Gradient of a piecewise-constant gate on a donor-electron spin

Premises and conventions

Units with ħ = 1 are used, so Hamiltonians are angular frequencies. The spin of a ³¹P donor electron in silicon has the Pauli matrices σx, σy, σz, with |↑⟩ and |↓⟩ the eigenstates of σz for +1 and −1. The nuclear spin keeps a fixed projection along the static field. The secular hyperfine coupling then adds a constant to the electron's angular frequency ω_e. Relaxation and dephasing are left out.

A transverse drive with carrier ω gives the laboratory Hamiltonian

H_lab = ω_e σz/2 + (u_x cos ωt − u_y sin ωt) σx.

In the frame turned by exp(iωtσz/2), the matrix σx becomes cos ωt σx − sin ωt σy. The rotating-wave approximation drops the terms at 2ω and leaves, with Δ = ω_e − ω,

H = H_0 + u_x H_x + u_y H_y,  H_0 = Δσz/2,  H_x = σx/2,  H_y = σy/2.

The pulse has N slices of duration dt and total duration T = N dt. In slice j the amplitudes u_kj (k = x, y) are constant, and

H_j = H_0 + Σ_k u_kj H_k,  U_j = exp(−i dt H_j),  U = U_N … U_2 U_1.

For a target gate V the fidelity is

F = |Y|²/4,  Y = Tr(V†U).

Since V†U is a 2 × 2 unitary matrix, |Y| ≤ 2 and F ≤ 1. Equality means that U equals V up to a phase.

Step 1: derivative of one slice

Let W(τ) = exp(−iτH_j), so that U_j = W(dt), and let ∂ denote the derivative with respect to u_kj. Differentiating dW/dτ = −iH_jW gives

d(∂W)/dτ = −iH_k W − iH_j ∂W.

Because dW†/dτ = iW†H_j, the terms with H_j cancel in

d(W†∂W)/dτ = −iW†H_kW.

At τ = 0 the matrix W is the identity and ∂W = 0. Integration from 0 to dt and multiplication by U_j from the left give

∂U_j = −i ∫₀^dt U_j W†(τ) H_k W(τ) dτ.

With s = dt − τ one has U_jW†(τ) = W(s) and W(τ) = W†(s)U_j. Hence

∂U_j = −i dt H̄_kj U_j,  H̄_kj = (1/dt) ∫₀^dt W(s) H_k W†(s) ds.   (1)

Equation (1) holds for any dt. It contains the control operator averaged over the slice.

Step 2: derivative of the fidelity

The amplitude u_kj enters U through U_j alone. Define the partial products

P_j = U_j … U_1,  Λ_j = V†U_N … U_(j+1),  Λ_N = V†.

Equation (1) then gives

∂Y = −i dt Tr(Λ_j H̄_kj P_j).

From |Y|² = YY* follows ∂F = (1/4)(Y*∂Y + Y∂Y*) = (1/2) Re(Y*∂Y). For any complex z, Re(−iz) = Im z. Therefore

∂F/∂u_kj = (dt/2) Im{Tr(Λ_j H̄_kj P_j) Y*}.   (2)

Step 3: short slices

The integrand in (1) differs from H_k by

W(s)H_kW†(s) − H_k = −i ∫₀^s W(r)[H_j, H_k]W†(r) dr.

Let C_kj = ‖[H_j, H_k]‖ in the operator norm, which unitary factors leave unchanged. The right side has a norm of at most s C_kj, and averaging over s gives

‖H̄_kj − H_k‖ ≤ dt C_kj/2.

Replacing H̄_kj by H_k in (2) yields the gradient formula

∂F/∂u_kj = (dt/2) Im{Tr[V†U_N … U_(j+1) H_k U_j … U_1] Tr(V†U)*} + O(dt²).   (3)

The remainder can be bounded. By cyclicity the trace in (2) is Tr(P_jΛ_jH̄_kj), where P_jΛ_j is unitary. For a 2 × 2 matrix M, |Tr M| ≤ 2‖M‖. The traces in (2) and (3) thus differ by at most dt C_kj. With |Y| = 2√F,

|remainder| ≤ dt² C_kj √F.   (4)

For bounded Δ and u_kj, C_kj is bounded and the remainder is O(dt²). The Pauli commutators give

C_xj = (1/2)√(u_yj² + Δ²),  C_yj = (1/2)√(u_xj² + Δ²).

A single resonant slice with u_y = 0 and V = −iσx checks the sign and the factor. Here U = cos(u_x dt/2) − iσx sin(u_x dt/2), so Y = 2 sin(u_x dt/2) and F = sin²(u_x dt/2). The trace containing H_x is i cos(u_x dt/2), and (3) without its remainder gives (dt/2) sin(u_x dt). This equals ∂F/∂u_x, in accord with C_x = 0.

Step 4: two sweeps

The forward sweep starts from P_0 = 1 and uses P_j = U_jP_(j−1). The backward sweep starts from Λ_N = V† and uses Λ_(j−1) = Λ_jU_j. Each takes at most N matrix products. At any j, Tr(Λ_jP_j) = Y. One further product P_jΛ_j per slice supplies the traces Tr(P_jΛ_jH_k) for both controls. The number of matrix products for the whole gradient therefore grows linearly with N.

Step 5: bandwidth limit

Let the envelopes be restricted to a finite sine expansion on 0 ≤ t ≤ T, sampled at the slice midpoints t_j = (j − 1/2)dt. The limit thus concerns the sine frequencies admitted in the expansion, not the Fourier transform of the resulting staircase. With one sine per quadrature,

u_xj = c_x s_j,  s_j = sin(πt_j/T),
u_yj = c_y r_j,  r_j = sin(2πt_j/T).

The highest admitted frequency is 1/T. Since the amplitudes are linear in c_x and c_y, the chain rule gives

∂F/∂c_x = Σ_j s_j ∂F/∂u_xj,  ∂F/∂c_y = Σ_j r_j ∂F/∂u_yj.   (5)

The remainders add with the weights |s_j| and |r_j| in the bound (4).

Numerical illustration: inversion of the donor electron

The target is V = exp(−iπσx/2) = −iσx, which takes |↓⟩ to −i|↑⟩. The envelopes of Step 5 satisfy s_(N+1−j) = s_j and r_(N+1−j) = −r_j. Transposition reverses the order of the slices and changes the sign of σy, so U is equal to its transpose. Its two off-diagonal elements are then equal, Y = 2i⟨↑|U|↓⟩, and F is the inversion probability |⟨↑|U|↓⟩|².

Take N = 8 slices of 50 ns, so that T = 400 ns and the highest admitted frequency is 2.50 MHz. The model has an assumed detuning Δ/2π = 0.5 MHz. The starting pulse has c_y = 0 and c_x = π/(dt Σ_j s_j), which is a rotation by π at zero detuning. This means c_x/2π = 1.95 MHz. At the assumed detuning the starting fidelity is F = 0.91129.

The two sweeps and (3), without its remainder, give the second column below. The third column is the central difference of F, with a step of 0.0001 in the amplitude times dt. The last column is the bound from (4). All entries are in ns, because F is dimensionless and the amplitudes are angular frequencies.

Variable | Formula (3) | Central difference | Bound on the remainder
c_x | −2.988 | −2.666 | 19.2
c_y | −57.20 | −58.10 | 55.0
u_y in slice 4 | 0 | −4.213 | 14.8

In each row the difference between the two derivatives lies within the bound.

One ascent step changes each coefficient by κ ∂F/∂c, with the assumed step parameter κ dt² = 0.05. It gives c_x/2π = 1.941 MHz and c_y/2π = −0.1821 MHz. Recomputing the full product of the eight slices yields F = 0.96579. The inversion probability of the model thus rises from 0.91129 to 0.96579 within the same set of admitted sine frequencies.

The fidelity F after one ascent step is plotted against the step parameter κ dt², with the starting pulse, dt = 50 ns and Δ/2π = 0.5 MHz held fixed. It rises from its starting value and is still rising at the step used, κ dt² = 0.05. At larger steps it passes through a maximum and falls again, because the step along the fixed gradient direction overshoots.

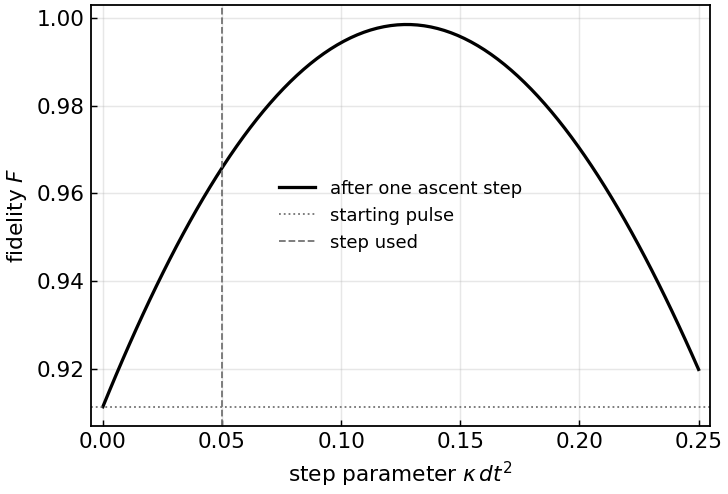

